# Choosing the deflection for a nanowire stiffness measurement

We want the initial stiffness of a GaAs wire, clamped at both ends, to within 1 %. The plan is to apply a known steady force $F$ at the middle, take one snapshot of the central deflection $c$, and divide. A snapshot here is a reading much shorter than one vibration of the wire, which lasts roughly 20 ns. A small push leaves it at the mercy of thermal motion. A large one stretches the wire, which makes $F/c$ too high. The figure shows both errors, calculated for an elastic wire that bends in a single cosine shape.

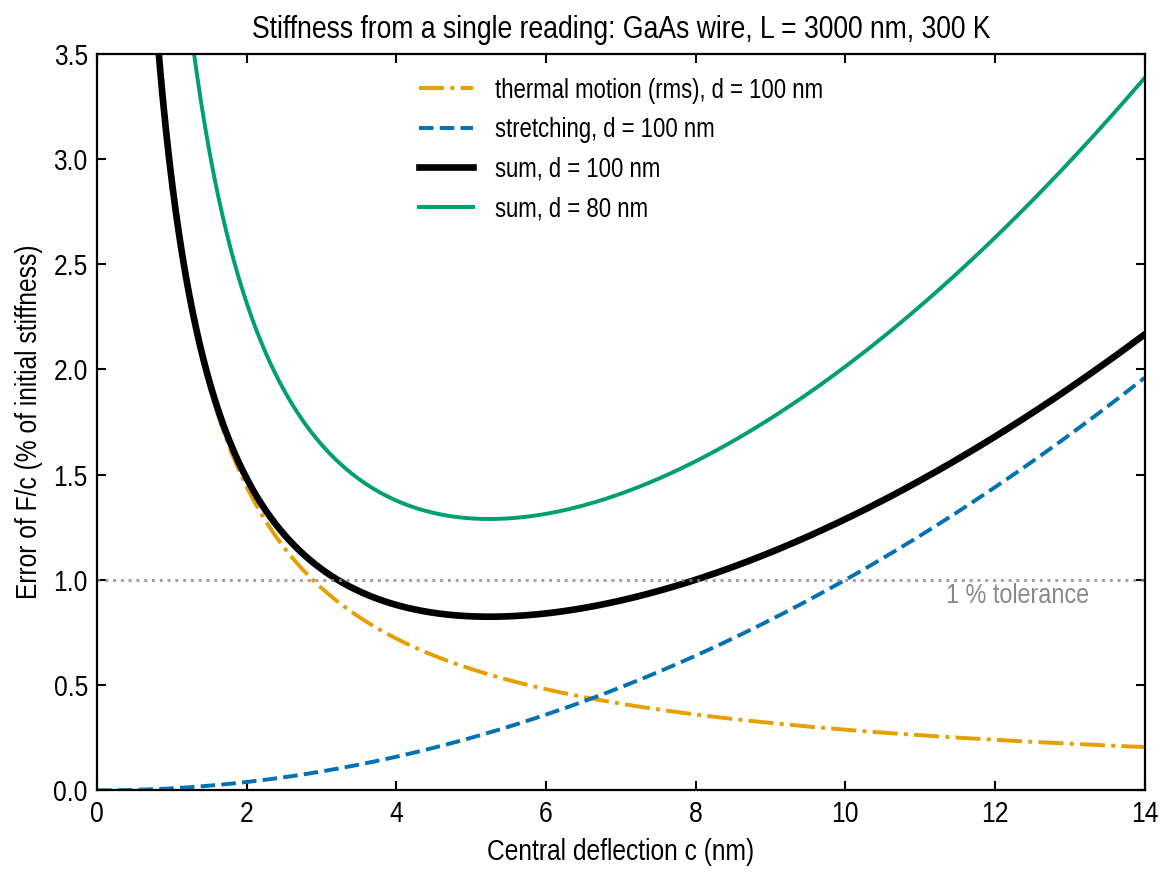

**1. Set the deflection**

Find the lowest point of the thick black curve and read the deflection beneath it. That is the setting for the 100 nm wire. It lies to the left of the place where the orange and blue curves cross, because the sum is smallest where the two *slopes* cancel, not where the two errors are equal. At the minimum, thermal motion still contributes twice as much as stretching.

The black curve's two crossings with the dotted line bound the usable range. The right-hand limit is farther from the minimum than the left-hand one, so if the force can only be set coarsely, aim slightly high. To find the load, multiply the chosen deflection by the wire's stiffness, about 5 nN per nm.

**2. Choose the wire**

Now find the minimum of the teal curve, for the 80 nm wire. It sits at the same deflection as the black one, so changing the diameter $d$ does not require a new setting.

The reason is that bending stiffness grows as $d^4$, while the thermal displacement varies as one over the square root of the stiffness, hence as $1/d^2$. The stretching error is $c^2/d^2$. Both errors therefore carry the same factor, and a thinner wire raises the whole curve without moving its minimum sideways.

This gives the thinnest wire that can meet the tolerance with one snapshot. The black minimum is at about 0.83 %, so

$$d_{\min}\approx 100\ \text{nm}\times\sqrt{0.83}\approx 91\ \text{nm}.$$

Choose the 100 nm wire if only one snapshot is possible. The remaining margin, about 0.17 %, must cover the instrument: at the chosen setting it allows an error in deflection of only about 0.01 nm. If the instrument cannot do that, take a thicker wire.

**3. If the wire must be 80 nm thick, average**

Take four snapshots, far enough apart in time for their thermal displacements to be independent. Averaging halves the thermal error but leaves the stretching error untouched, so the best deflection moves to the left. Try 4 nm:

- Read the teal curve there.
- Subtract the stretching part, $4^2/80^2=0.25\ \%$.
- Halve what remains, then add the 0.25 % back.

The result is about 0.8 %, inside the tolerance. Four snapshots do for the thin wire what 20 nm of extra diameter does for a single one.

A slow detector, whose reading spans very many vibrations, does this averaging by itself. Smaller deflections and thinner wires then become usable, until the instrument's own error sets the limit.

**4. Test the stretching error**

On the 100 nm wire, repeat the measurement at 14 nm. The blue curve predicts that $F/c$ will be higher there than at the first setting by about 1.7 % of the initial stiffness. With one snapshot at each deflection, the thermal scatter of this difference is about 0.6 %; with four at each, it is about 0.3 %. Use four. A clearly different rise would mean that the diameter, the assumed shape or the deflection scale needs checking before the stiffness is accepted.

**What the result may be used for**

The 1 % is a budget for the stiffness of this wire as mounted. It adds a typical (rms) thermal error to the stretching error, so an individual snapshot can still fall outside it. Do not carry the same tolerance over to Young's modulus: yielding clamps or tension left in the wire could each shift the stiffness by roughly 10 %. For a modulus, characterise the mounting first. The settings above suit a wire that will stay in its clamps and serve as a force sensor at small deflections, where the initial stiffness itself converts deflection into force.